# Dimension, Casimir invariant and SO(3) content of the SU(3) irreps

**1. At "the Casimir operator": which normalisation?**

All representations below are finite-dimensional and unitary, and angular momenta are in units of $\hbar$. The algebra is generated by operators $A_{ij}$, $i,j=1,2,3$, with

$$[A_{ij},A_{kl}]=\delta_{jk}A_{il}-\delta_{il}A_{kj},\qquad A_{ij}^\dagger=A_{ji},\qquad \sum_iA_{ii}=0. \tag{1}$$

The trace condition leaves eight independent operators. Hermitian generators are $T_a=\tfrac12\sum_{ij}(\lambda_a)_{ij}A_{ij}$, where the Gell-Mann matrices obey $\mathrm{Tr}\,\lambda_a\lambda_b=2\delta_{ab}$. In the defining triplet, $T_a=\lambda_a/2$. The completeness relation $\sum_a(\lambda_a)_{ij}(\lambda_a)_{kl}=2\delta_{il}\delta_{jk}-\tfrac23\delta_{ij}\delta_{kl}$ and the trace condition give two forms of the quadratic Casimir operator:

$$C_2=\sum_{a=1}^8T_a^2=\tfrac12\sum_{ij}A_{ij}A_{ji}. \tag{2}$$

In the commutator of $A_{kl}$ with the last sum, the first factor contributes $\sum_j(A_{kj}A_{jl}-A_{jl}A_{kj})$ and the second factor contributes its negative. Thus $C_2$ commutes with every generator, and by Schur's lemma it is a number on each irreducible representation (irrep).

**2. At "the irrep $(p,q)$": what do the labels mean?**

A highest-weight vector is a simultaneous eigenvector of the $A_{ii}$ that is annihilated by the raising operators $A_{12}$, $A_{23}$ and $A_{13}$. With $h_i$ its eigenvalue of $A_{ii}$, the labels are

$$p=h_1-h_2,\qquad q=h_2-h_3.$$

We take two standard theorems as premises. By complete reducibility, a finite-dimensional unitary representation is a direct sum of irreps. By the highest-weight theorem, each irrep has one highest-weight vector up to a factor, and the non-negative integers $p,q$ determine the irrep up to equivalence. A representation is therefore irreducible if the vectors annihilated by all three raising operators form a one-dimensional space.

**3. At "the SO(3) subgroup": which three generators?**

We read $i=1,2,3$ as Cartesian indices and take the real rotation matrices inside SU(3). Their generators are

$$L_k=-i\sum_{ij}\epsilon_{kij}A_{ij},\qquad (L_1,L_2,L_3)=2\,(T_7,\,-T_5,\,T_2). \tag{3}$$

In the triplet these are the spin-1 matrices $(L_k)_{ij}=-i\epsilon_{kij}$. Commutators are the same in every representation, so $[L_1,L_2]=iL_3$ and its cyclic partners hold throughout. The "content" of an irrep is the list of multiplets, with $\mathbf L^2=L(L+1)$, into which it splits under (3).

The choice of subalgebra matters. The operators $T_1,T_2,T_3$ also obey angular momentum commutation rules, but they act on the first two components of the triplet and split it into spins $\tfrac12$ and $0$. Under (3) the triplet stays whole, with $L=1$.

**4. At "tensors with $p$ upper and $q$ lower indices": a space in which to calculate.**

A tensor symmetric in each set of indices is the coefficient array of a polynomial. Let $P_{pq}$ be the space of polynomials homogeneous of degree $p$ in $z_1,z_2,z_3$ and of degree $q$ in $w_1,w_2,w_3$. It is the zero space if an index is negative. On $P_{pq}$ put

$$A_{ij}=z_i\frac{\partial}{\partial z_j}-w_j\frac{\partial}{\partial w_i}-\frac{p-q}{3}\,\delta_{ij}. \tag{4}$$

The $z$ part and the $w$ part commute with each other, and each obeys the commutator in (1) by the product rule. Euler's theorem on homogeneous functions gives $\sum_iA_{ii}=p-q-(p-q)=0$.

Declare distinct monomials orthogonal, with squared norm equal to the product of the factorials of their exponents. Multiplication by a variable is then adjoint to differentiation with respect to it. Hence $A_{ij}^\dagger=A_{ji}$, and all of (1) holds.

**5. At "remove the traces": why is exactly one space subtracted?**

Define

$$s=\sum_iz_iw_i,\qquad \Delta=\sum_i\frac{\partial^2}{\partial z_i\,\partial w_i}.$$

The derivative part of (4) gives $z_iw_j-w_jz_i=0$ on $s$, and multiplication by $s$ leaves $p-q$ unchanged. That multiplication therefore commutes with all $A_{ij}$, and so does its adjoint $\Delta$, which contracts an upper index with a lower one.

Let $V_{pq}$ be the kernel of $\Delta$ in $P_{pq}$, the space of traceless tensors. The kernel of an adjoint is the orthogonal complement of the image of the original map, so

$$P_{pq}=V_{pq}\oplus s\,P_{p-1,q-1}. \tag{5}$$

A nonzero polynomial stays nonzero when multiplied by $s$. The second summand is thus a faithful copy of the representation $P_{p-1,q-1}$. Double and higher traces need no separate subtraction, because polynomials divisible by $s^2$ already lie in that copy.

**6. At "traceless tensors are irreducible": the proof.**

We find every $f$ in $P_{pq}$ that the raising operators annihilate. Where $z_1\ne0$, use $s$ as a coordinate in place of $w_1$, so that $w_1=(s-z_2w_2-z_3w_3)/z_1$. Since the raising operators annihilate $s$, they become

$$A_{12}=z_1\frac{\partial}{\partial z_2},\qquad A_{13}=z_1\frac{\partial}{\partial z_3},\qquad A_{23}=z_2\frac{\partial}{\partial z_3}-w_3\frac{\partial}{\partial w_2}.$$

The first two make $f$ independent of $z_2$ and $z_3$, and the third then makes it independent of $w_2$. The substitution for $w_1$ can introduce negative powers of $z_1$ but of no other variable. With the degrees fixed at $p$ and $q$, this leaves

$$f=\sum_{k=0}^{q}c_k\,s^k z_1^{\,p-k}w_3^{\,q-k}.$$

If the largest $k$ with $c_k\ne0$ exceeded $p$, its term would have a pole at $z_1=0$, in the original variables, of higher order than any other term. As $f$ is a polynomial, $k\le\min(p,q)$.

The terms with $k\ge1$ lie in $sP_{p-1,q-1}$. The term with $k=0$ lies in $V_{pq}$, because it contains no pair $z_i,w_i$ with the same index. By (5), the solutions within $V_{pq}$ are the multiples of $z_1^pw_3^q$, and $V_{pq}$ is irreducible. Applying (4) to this vector gives

$$h_1=\frac{2p+q}{3},\qquad h_2=\frac{q-p}{3},\qquad h_3=-\frac{p+2q}{3}. \tag{6}$$

The differences are $h_1-h_2=p$ and $h_2-h_3=q$. So $V_{pq}$ is the irrep $(p,q)$, and the construction yields every irrep.

**7. At the dimension formula: a difference of two counts.**

A monomial of degree $n$ in three variables is fixed by choosing the first exponent $a$ and then one of $n-a+1$ values for the second. Summing over $a$ gives $(n+1)(n+2)/2$ monomials. Equation (5) then gives

$$d(p,q)=\frac{(p+1)(p+2)(q+1)(q+2)-p(p+1)\,q(q+1)}{4}.$$

Take out the factor $(p+1)(q+1)$ and use $(p+2)(q+2)-pq=2(p+q+2)$:

$$\boxed{d(p,q)=\tfrac12(p+1)(q+1)(p+q+2)} \tag{7}$$

The subtracted count vanishes for $p=0$ or $q=0$, so these cases are included.

**8. At the Casimir eigenvalue: where do the linear terms come from?**

Since $C_2$ is a number on the irrep, it suffices to evaluate it on the highest-weight vector. For $i<j$, the commutator $A_{ij}A_{ji}=A_{ji}A_{ij}+A_{ii}-A_{jj}$ moves the raising operator to the right. Equation (2) becomes

$$C_2=\tfrac12\sum_iA_{ii}^2+\tfrac12\sum_{i<j}(A_{ii}-A_{jj})+\sum_{i<j}A_{ji}A_{ij}.$$

The last sum annihilates the vector. By (6), the first term is

$$\frac{1}{2}\cdot\frac{(2p+q)^2+(q-p)^2+(p+2q)^2}{9}=\frac{p^2+q^2+pq}{3}.$$

The second term, which came from the reordering, is $\tfrac12[p+q+(p+q)]=p+q$. Together they give

$$\boxed{C_2(p,q)=\tfrac13\,(p^2+q^2+pq+3p+3q)} \tag{8}$$

**9. At "$(N,0)$ contains $l=N,N-2,\dots$": why steps of two?**

The character of a representation is here the trace of $e^{i\theta L_3}$. With $x=e^{i\theta}$, a multiplet $L$ has the character

$$\chi_L=\sum_{M=-L}^{L}x^M.$$

These functions have different highest powers of $x$ and are linearly independent. An expansion of a character in the $\chi_L$ therefore determines the multiplicities.

For $q=0$ there is no trace to remove, so $(N,0)$ is all of $P_{N0}$. The combinations $z_\pm=\mp(z_1\pm iz_2)/\sqrt2$ and $z_0=z_3$ have $M=\pm1$ and $0$. A monomial $z_+^{n_+}z_0^{n_0}z_-^{n_-}$ has $M=n_+-n_-$.

Call the character $S_N$, and set $S_{-1}=S_{-2}=0$. The monomials divisible by $z_+z_-$ are that product times any monomial of degree $N-2$. The product carries $M=0$, so they contribute $S_{N-2}$. The others have $n_+=0$ or $n_-=0$, and there is one of them for each $M$ from $-N$ to $N$. Hence

$$S_N=S_{N-2}+\chi_N\qquad(N\ge0). \tag{9}$$

Iteration gives the content, with each value occurring once:

$$\boxed{(N,0):\quad l=N,\,N-2,\,\dots,\,1\text{ or }0} \tag{10}$$

The state with $M=l$ is proportional to $(z_1^2+z_2^2+z_3^2)^{(N-l)/2}z_+^{\,l}$, since the bracket is a rotational scalar and $L_+=L_1+iL_2$ annihilates $z_+$. Each step of two in $l$ exchanges two factors $z_+$ for one scalar pair.

**10. At the general rule: two recursions prove it.**

Inserting (4) into (3) gives the same differential operator in $w$ as in $z$. Polynomials of degree $q$ in $w$ thus have the character $S_q$, and $P_{pq}$ has the character $S_pS_q$. By (5), the irrep $(p,q)$ has

$$X_{p,q}=S_pS_q-S_{p-1}S_{q-1}. \tag{11}$$

The first recursion lowers the second label by two. For an integer $K\ge1$, apply (9) to $S_K$ and to $S_{K-1}$:

$$B_{p,K}\equiv X_{p,K}-X_{p,K-2}=S_p\chi_K-S_{p-1}\chi_{K-1}. \tag{12}$$

The second recursion lowers $p$ by two. For $p\ge1$, apply (9) to $S_p$ and to $S_{p-1}$:

$$B_{p,K}-B_{p-2,K}=\chi_p\chi_K-\chi_{p-1}\chi_{K-1}.$$

By the Clebsch–Gordan series, the first product contains each $L$ from $|p-K|$ to $p+K$ once. The second starts at the same value and ends at $p+K-2$. All terms cancel except the top two:

$$B_{p,K}-B_{p-2,K}=\chi_{K+p}+\chi_{K+p-1}.$$

The starting values from (12) are $B_{0,K}=\chi_K$ and $B_{-1,K}=0$. For even $p$, successive pairs are added to $\chi_K$. For odd $p$, the first pair is $\chi_K+\chi_{K+1}$. In both cases the result is an unbroken run, which we call a band:

$$B_{p,K}=\sum_{L=K}^{K+p}\chi_L. \tag{13}$$

Now use (12) for $K=q,q-2,\dots$, removing one band at each step. For odd $q$ the descent ends at $X_{p,-1}=0$. For even $q$ it ends at $X_{p,0}=S_p$, whose content is (10). This remainder is the band $K=0$, which explains why that band proceeds in steps of two.

Equation (11) is symmetric in $p$ and $q$, so $(p,q)$ and $(q,p)$ have the same content. We may therefore descend in the smaller label. With $\mu=\min(p,q)$ and $\nu=\max(p,q)$,

$$\boxed{\begin{aligned}K&=\mu,\ \mu-2,\ \dots,\ 1\text{ or }0,\\ L&=K,\ K+1,\ \dots,\ K+\nu&&(K>0),\\ L&=\nu,\ \nu-2,\ \dots,\ 1\text{ or }0&&(K=0).\end{aligned}} \tag{14}$$

**11. At the label $K$: what has been proved about it?**

The derivation introduces $K$ as an index that counts bands, without defining an operator for it. The multiplicity of a given $L$ is the number of bands that contain it. The recursions did not use $p\ge q$, so descending in the larger label regroups the same list of $L$ values. Choosing the smaller label is a convention that minimises the number of bands.

For $\mu\le1$ there is one band, and no $L$ is repeated. For $\mu\ge2$ the two highest bands overlap, so $L$ and $M$ no longer label the states uniquely. The irrep $(2,2)$, for instance, has $L=2,3,4$ from $K=2$ and $L=0,2$ from $K=0$.

A scalar must come from the band $K=0$ with $\nu$ even. Thus $L=0$ occurs once if $p$ and $q$ are both even, and is absent otherwise.

**12. At the three results together: two sum rules connect them.**

A band with $K>0$ holds

$$\sum_{L=K}^{K+p}(2L+1)=(K+p+1)^2-K^2=(p+1)\,[(K+p+1)+K]$$

states. By (7) this equals $d(p,K)-d(p,K-2)$, so the band sizes and the remainder add up to $d(p,q)$.

For the second rule, note that $\mathrm{Tr}\,T_aT_b$, taken over an irrep, is an invariant symmetric bilinear form on the algebra. The algebra is simple, so Schur's lemma makes this form a multiple of $\delta_{ab}$. Summing over $a=b$ fixes $\mathrm{Tr}\,T_a^2=d\,C_2/8$. Each of the three $L_k$ in (3) is $\pm2$ times one $T_a$, which gives

$$\sum_{\text{multiplets}}(2L+1)\,L(L+1)=\tfrac32\,d\,C_2. \tag{15}$$

The five remaining generators belong to the real symmetric traceless matrices, which rotate as a tensor of rank two. Define its square, the quadrupole strength, by $Q^2=4(T_1^2+T_3^2+T_4^2+T_6^2+T_8^2)$. Equations (2) and (3) then give, on each multiplet,

$$Q^2=4C_2-L(L+1). \tag{16}$$

**13. At "$N$ spin-1 bosons in one mode": why the irrep is $(N,0)$.**

Treat each sodium atom as a boson of spin 1, and let all $N$ atoms occupy one spatial mode. Let $b_i^\dagger$ create an atom in the Cartesian spin state $i$. The correspondence $b_i^\dagger\to z_i$, $b_i\to\partial/\partial z_i$, with the vacuum sent to $1$, preserves the commutators and the scalar product of comment 4. It maps the $N$-atom space onto $P_{N0}$, with $A_{ij}=b_i^\dagger b_j-N\delta_{ij}/3$.

The operator (3) is then the sum of the atomic spins $\mathbf f_a$, the total spin. Its values are given by (10), and (7) and (8) reduce to

$$d=\tfrac12(N+1)(N+2),\qquad C_2=\tfrac13N(N+3). \tag{17}$$

Assume that there is no external field acting on the spin and that the atoms interact in pairs through a potential that is invariant under rotations of the spins alone. Take the one-atom energy of the mode as zero. By (10) with $N=2$, a pair has spin $0$ or $2$, so two pair energies $u_0$ and $u_2$ specify the interaction.

On these pair states $\mathbf f_a\cdot\mathbf f_b$ equals $-2$ and $1$. The pair interaction is therefore $U_0+U_s\,\mathbf f_a\cdot\mathbf f_b$, with $U_0=(u_0+2u_2)/3$ and $U_s=(u_2-u_0)/3$. Squaring the total spin gives $\sum_{a<b}\mathbf f_a\cdot\mathbf f_b=\tfrac12\mathbf L^2-N$, and so

$$E_L=\tfrac12U_0N(N-1)+U_s\left[\tfrac12L(L+1)-N\right]. \tag{18}$$

For $U_s=0$ the whole irrep is degenerate. For $U_s>0$ the lowest level has $L=0$ if $N$ is even and $L=1$ if $N$ is odd. For $U_s<0$ it has $L=N$.

All the levels in the plot cross at $U_s=0$, where their order reverses and the lowest changes from $L=N$ to the singlet. The lines are the energies (18) for $N$ = 10 atoms as functions of $U_s$, with the common term $\tfrac12U_0N(N-1)$ removed and both axes divided by Planck's constant $h$. Each line is one multiplet of (10) and has the slope $\tfrac12L(L+1)-N$, so the 66 states of the irrep fan out into six levels whose spacing grows with $L$.

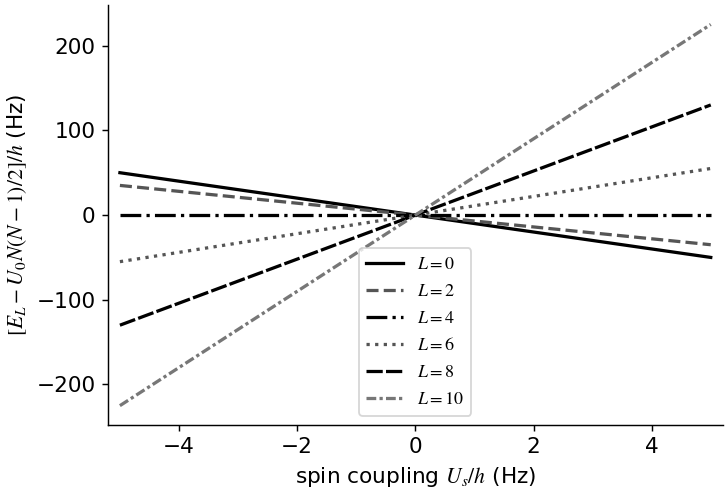

**14. At the spin content: a check in the occupation-number basis.**

Each multiplet has one state with $M=0$. That sector is spanned by the states $|k\rangle$ with occupations $(n_+,n_0,n_-)=(k,N-2k,k)$, where $0\le k\le N/2$. On it $\mathbf L^2=L_-L_+$, with $L_+=\sqrt2\,(b_+^\dagger b_0+b_0^\dagger b_-)$ and $b_m^\dagger$ corresponding to $z_m$. In terms of occupations,

$$L_+|k\rangle=\sqrt{2(k+1)(N-2k)}\;|k+1,N-2k-1,k\rangle+\sqrt{2k(N-2k+1)}\;|k,N-2k+1,k-1\rangle.$$

Scalar products of these vectors give a real symmetric tridiagonal matrix:

$$\begin{aligned}\langle k|\mathbf L^2|k\rangle&=2\,[(k+1)(N-2k)+k(N-2k+1)],\\ \langle k+1|\mathbf L^2|k\rangle&=2(k+1)\sqrt{(N-2k)(N-2k-1)}.\end{aligned} \tag{19}$$

Its eigenvalues determine the spin content without the use of characters.

**15. In numbers: 10 sodium atoms.**

Take $N$ = 10 and an assumed model coupling $U_s/h$ = 5 Hz, where $h$ is Planck's constant. By (17) the irrep has 66 states and $C_2$ = 43.33. The table lists its content from (10), the quadrupole strengths from (16) and the model's excitation energies from (18).

| $L$ | States $2L+1$ | $L(L+1)$ | $Q^2$ | $(E_L-E_0)/h$ in Hz |
|---|---|---|---|---|
| 0 | 1 | 0 | 173.3 | 0 |
| 2 | 5 | 6 | 167.3 | 15 |
| 4 | 9 | 20 | 153.3 | 50 |
| 6 | 13 | 42 | 131.3 | 105 |
| 8 | 17 | 72 | 101.3 | 180 |
| 10 | 21 | 110 | 63.3 | 275 |

Diagonalising the matrix (19) reproduces the third column, with each eigenvalue occurring once. The second column adds up to 66, the dimension of the irrep. The mean of $L(L+1)$ over all states is 65.0, equal to $\tfrac32C_2$ as (15) requires.

The model's ground state is a singlet. Since $L=1$ is absent from the irrep, the first excited level has $L=2$ and lies $3U_s$ higher, which corresponds to 15 Hz.